# Contact resistivity bias from a gap-length offset

**Student:** I have nickel pads on a doped 4H-SiC layer, patterned by contact lithography. Suppose every gap is wider than the mask file says by the same amount. Does that spoil the sheet resistance, the contact resistivity, or both?

**Lecturer:** The contact resistivity. Let $l$ be the assumed gap and $d$ the real one, and define the offset by

$$d=l+\delta ,$$

so that $\delta>0$ means gaps wider than assumed. Let $R_s$ be the sheet resistance, $\rho_c$ the contact resistivity and $L_T=\sqrt{\rho_c/R_s}$ the transfer length. The claim is that a long-contact fit returns

$$R_{s,\mathrm{app}}=R_s,\qquad L_{T,\mathrm{app}}=L_T+\frac{\delta}{2},\qquad \frac{\rho_{\mathrm{app}}}{\rho_c}=\left(1+\frac{\delta}{2L_T}\right)^2 .$$

**Student:** Before I accept that, what is the structure, and what does the fit do?

**Lecturer:** The layer has a known width $W$, set by a separate mesa pattern. Its sheet resistance is the same under the pads and in the gaps, and $\rho_c$ is uniform. The metal is an equipotential. Current in the layer flows along one direction, $x$, and all elements are ohmic. The readings carry no noise and no probe resistance.

The fit draws a straight line $R=a+bl$ through the resistances between neighbouring pads, plotted against the assumed gap. It then reports

$$R_{s,\mathrm{app}}=Wb,\qquad L_{T,\mathrm{app}}=\frac{a}{2b},\qquad \rho_{\mathrm{app}}=R_{s,\mathrm{app}}L_{T,\mathrm{app}}^2 .$$

## First derivation: potential under the pad and least squares

**Student:** Start with one pad. Where does its resistance come from?

**Lecturer:** Put $x=0$ at the pad edge facing the gap and let the pad extend to $x=L$. Let $V(x)$ be the potential of the layer relative to the metal, and $i(x)$ the current still in the layer. Ohm's law along the layer and across the interface gives

$$\frac{dV}{dx}=-\frac{R_s}{W}\,i,\qquad \frac{di}{dx}=-\frac{W}{\rho_c}\,V .$$

Differentiate the first equation and insert the second:

$$\frac{d^2V}{dx^2}=\frac{R_s}{\rho_c}V=\frac{V}{L_T^2}.$$

No current passes the far end, so $i(L)=0$ and $V'(L)=0$. With $V(0)=V_0$ the solution is

$$V=V_0\,\frac{\cosh[(L-x)/L_T]}{\cosh(L/L_T)},\qquad
i=\frac{WV_0}{R_sL_T}\,\frac{\sinh[(L-x)/L_T]}{\cosh(L/L_T)} .$$

The pad's resistance is the ratio at the front edge:

$$R_c=\frac{V(0)}{i(0)}=\frac{R_sL_T}{W}\coth\frac{L}{L_T}.$$

**Student:** If the gaps grew, the pads shrank. Shouldn't the change in $L$ enter the bias too?

**Lecturer:** It enters through the hyperbolic cotangent. Write

$$\coth u=\frac{1+e^{-2u}}{1-e^{-2u}},$$

which tends to 1 as $u\to\infty$. The long-contact premise is this limit, with $L$ the real pad length. Then $R_c=R_sL_T/W$, and a change of pad length drops out.

The current crosses one gap and two pads. By mirror symmetry both pads have the same resistance, so

$$R=\frac{R_s}{W}\,(d+2L_T)=\frac{R_s}{W}\,(l+\delta+2L_T).$$

**Student:** The offset is a larger fraction of a short gap than of a long one. Why doesn't that tilt the line?

**Lecturer:** Because the slope depends on differences between gaps, and a common offset cancels in every difference. Let the least-squares fit use readings $R_j$ at assumed gaps $l_j$, at least two of them different, and let bars denote means. Then

$$R_j-\bar R=\frac{R_s}{W}(l_j-\bar l),$$

and the slope is

$$b=\frac{\sum_j(l_j-\bar l)(R_j-\bar R)}{\sum_j(l_j-\bar l)^2}=\frac{R_s}{W}.$$

The intercept follows from the means:

$$a=\bar R-b\bar l=\frac{R_s}{W}(2L_T+\delta).$$

Hence $R_{s,\mathrm{app}}=R_s$ and $L_{T,\mathrm{app}}=a/(2b)=L_T+\delta/2$. With $\rho_c=R_sL_T^2$,

$$\frac{\rho_{\mathrm{app}}}{\rho_c}=\frac{R_s(L_T+\delta/2)^2}{R_sL_T^2}=\left(1+\frac{\delta}{2L_T}\right)^2 .$$

**Student:** So the half comes from the two pads sharing one offset, and the square from turning a length into a resistivity.

**Lecturer:** Yes. The fit reads the unassigned strip of length $\delta$ as contact resistance and gives half of it to each pad.

## Second derivation: Joule heat and matching strips

**Student:** I would trust it more if it came out without the potential equation and without least squares.

**Lecturer:** Then use heat. Thomson's principle says that in a network of ohmic resistors carrying a prescribed terminal current, the actual current distribution produces the least Joule heat among all distributions that conserve charge.

Let a current $I$ enter the layer under a semi-infinite pad. The admissible profiles satisfy $i(0)=I$ and $i\to0$ far under the pad. Between $x$ and $x+dx$ the layer produces heat $(R_s/W)i^2\,dx$. The current entering the metal there is $-i'\,dx$ through an area $W\,dx$, so the interface produces $(\rho_c/W)i'^2\,dx$. The total is

$$P[i]=\int_0^\infty\left(\frac{R_s}{W}i^2+\frac{\rho_c}{W}i'^2\right)dx
=\frac{\rho_c}{W}\int_0^\infty\left(i'^2+\frac{i^2}{L_T^2}\right)dx .$$

**Student:** Minimising that would give back your differential equation through the Euler–Lagrange condition. Is this the same derivation in disguise?

**Lecturer:** We can find the minimum by algebra instead. Complete the square:

$$i'^2+\frac{i^2}{L_T^2}=\left(i'+\frac{i}{L_T}\right)^2-\frac{1}{L_T}\frac{d(i^2)}{dx}.$$

The last term integrates to $+I^2/L_T$, because $i^2$ falls from $I^2$ to zero. Therefore

$$P[i]=\frac{\rho_c}{W}\int_0^\infty\left(i'+\frac{i}{L_T}\right)^2dx+\frac{\rho_cI^2}{WL_T}\;\ge\;\frac{\rho_cI^2}{WL_T}=\frac{R_sL_T}{W}I^2 .$$

The bound is reached by $i=Ie^{-x/L_T}$, which makes the square vanish and meets both end conditions.

**Student:** Show me that a different profile costs more.

**Lecturer:** Try $i=Ie^{-x/k}$ with any length $k>0$. Direct integration gives

$$P=\frac{R_sI^2}{2W}\left(k+\frac{L_T^2}{k}\right)
=\frac{R_sL_T}{W}I^2+\frac{R_sI^2}{2W}\frac{(k-L_T)^2}{k}.$$

The excess is positive unless $k=L_T$.

So a long pad produces as much heat as a bare strip of the layer of length $L_T$. The full current flows through the gap, which adds the heat of a strip of length $d$. The two pads and the gap together are equivalent to one bare strip of length

$$d+2L_T=l+\delta+2L_T .$$

**Student:** And the fit?

**Lecturer:** The person fitting describes the same structure by a strip of length $l+2\lambda$ and sheet resistance $R_s'$, with both unknown. A fit that passes through all readings must reproduce the heat at every assumed gap:

$$R_s'\,(l+2\lambda)=R_s\,(l+\delta+2L_T).$$

Write this for two different gaps $l_1$ and $l_2$ and subtract:

$$R_s'(l_1-l_2)=R_s(l_1-l_2)\quad\Rightarrow\quad R_s'=R_s .$$

Putting this back gives $2\lambda=2L_T+\delta$, or $\lambda=L_T+\delta/2$. The contact resistivity assigned to a long pad with this strip length is $R_s'\lambda^2$. Dividing by $R_sL_T^2$ again gives

$$\frac{\rho_{\mathrm{app}}}{\rho_c}=\left(1+\frac{\delta}{2L_T}\right)^2 .$$

## Putting numbers in

**Student:** Let me see readings go in and a wrong resistivity come out.

**Lecturer:** We use a model of your structure, with an assumed sheet resistance of 200 Ω per square and an assumed offset of 0.5 µm. The width is 100 µm and the real pad length 100 µm. Let the contact resistivity first be an assumed 10⁻⁶ Ω cm². The numbers describe this model and are not measured properties of a nickel contact.

The true transfer length is 0.707 µm. The readings follow from the pad formula with its hyperbolic cotangent kept:

| Assumed gap (µm) | Real gap (µm) | Resistance (Ω) |
|---|---|---|
| 5 | 5.50 | 13.83 |
| 10 | 10.5 | 23.83 |
| 20 | 20.5 | 43.83 |

Least squares against the first column gives a slope of 2 Ω/µm and an intercept of 3.83 Ω. The slope times the width returns 200 Ω per square, the value we put in. Half the intercept divided by the slope returns a transfer length of 0.957 µm. The reported contact resistivity is 1.83 × 10⁻⁶ Ω cm², which is 1.83 times the true one.

**Student:** What if the contact is better or worse than that?

**Lecturer:** Keep the sheet resistance and offset, and assume three contact resistivities in turn:

| $\rho_c$ (Ω cm²) | $L_T$ (µm) | $L_{T,\mathrm{app}}$ (µm) | $\rho_{\mathrm{app}}/\rho_c$ |
|---|---|---|---|
| 10⁻⁵ | 2.24 | 2.49 | 1.24 |
| 10⁻⁶ | 0.707 | 0.957 | 1.83 |
| 10⁻⁷ | 0.224 | 0.474 | 4.49 |

Even in the first row, where $L_T$ is largest, the pad is 44.7 transfer lengths long. There $\coth(L/L_T)$ exceeds 1 by 2.86 × 10⁻³⁹, so the long-contact premise holds to that accuracy in all three rows.

## Small transfer lengths and the sign of the offset

**Student:** Does the bias blow up when the transfer length gets down to the size of the offset?

**Lecturer:** At $L_T=\delta$ the ratio is $(3/2)^2=9/4$, which is finite. For fixed $\delta>0$ it grows without bound as $L_T/\delta\to0$. To see what happens to the reported value itself, expand the square:

$$\rho_{\mathrm{app}}=\rho_c+R_sL_T\delta+\frac{R_s\delta^2}{4}.$$

Let $\rho_c\to0$ at fixed $R_s$ and $\delta>0$. The first two terms vanish and the last one stays. The fit then reports the floor $R_s\delta^2/4$, which is 1.25 × 10⁻⁷ Ω cm² in the model. The relative bias diverges because a finite reported value is divided by a vanishing true one.

The reported contact resistivity $\rho_{\mathrm{app}}$ is plotted against the true $\rho_c$ for long pads, with the sheet resistance held at 200 Ω per square and the offset at 0.5 µm. For large $\rho_c$ the curve approaches the line for no offset, and for small $\rho_c$ it levels off at the floor.

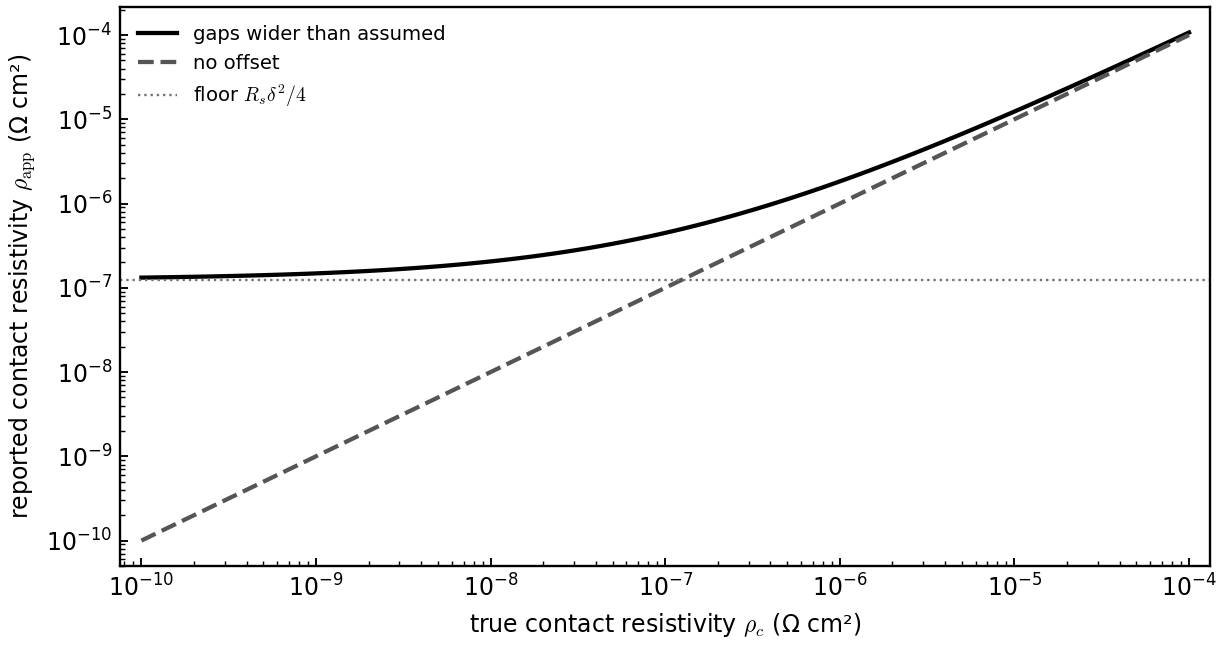

**Student:** And if my gaps came out narrower than assumed?

**Lecturer:** Then $\delta<0$, with the real gaps still positive, and the same algebra holds. For the contact used in the worked readings, reversing the sign of the offset gives a ratio of 0.418. The intercept reaches zero at $L_T=|\delta|/2$ and is negative below that.

Keep the sign of the intercept when you read the result. At $L_T=|\delta|/4$ the fit returns $L_{T,\mathrm{app}}=-L_T$. Squaring hides the sign, and the reported contact resistivity equals the true one although the fitted transfer length is negative.

**Student:** Could I let the fit find $\delta$ as a third parameter?

**Lecturer:** Not from these readings. They depend on $L_T$ and $\delta$ through the sum $2L_T+\delta$ alone, besides $R_s$ and $W$. Raise $\delta$ by some amount and lower $L_T$ by half that amount, and every resistance stays the same. A separate measurement of the real gap $d$ supplies the missing information, since $\delta=d-l$. With $\delta$ known, the correction is

$$\rho_c=R_{s,\mathrm{app}}\left(L_{T,\mathrm{app}}-\frac{\delta}{2}\right)^2 .$$

**Student:** How well must I know the gap?

**Lecturer:** Suppose you accept a relative bias up to $\varepsilon$ for a positive offset. Solving $(1+\delta/2L_T)^2\le1+\varepsilon$ gives

$$\delta\le2L_T\left(\sqrt{1+\varepsilon}-1\right).$$

For $\varepsilon$ = 0.1 and the contact of the worked readings, the largest allowed offset is 0.0690 µm.

## What each route assumes

**Student:** Which premises do the two derivations share, and which belong to one of them?

**Lecturer:** Both use the structure we set out at the start: one-dimensional ohmic flow, uniform $\rho_c$, the same $R_s$ under the pads and between them, equipotential metal, a known width, and noise-free readings. Both also need long pads, one offset common to all gaps, and at least two different gaps.

The first route adds:

- local current balance and Ohm's law, written as differential equations for a pad of finite length;
- the limit $L/L_T\to\infty$, taken after the pad resistance has been found;
- an unweighted least-squares line.

The second route adds:

- Thomson's principle, which needs ohmic elements and a prescribed terminal current;
- a pad that is semi-infinite from the outset, under which the layer current falls to zero;
- a fit that passes through every reading, with no particular rule for weighting them.

**Student:** Then what would break the result in both at once?

**Lecturer:** An offset that differs from gap to gap is one case. Let $\delta_j=\delta_0+\eta l_j$, with $\eta$ a constant above $-1$. Then

$$R_j=\frac{R_s}{W}\left[(1+\eta)l_j+\delta_0+2L_T\right],$$

so the slope gives $R_{s,\mathrm{app}}=(1+\eta)R_s$. The sheet resistance is correct in this family when $\eta=0$, which is the common offset both derivations assumed.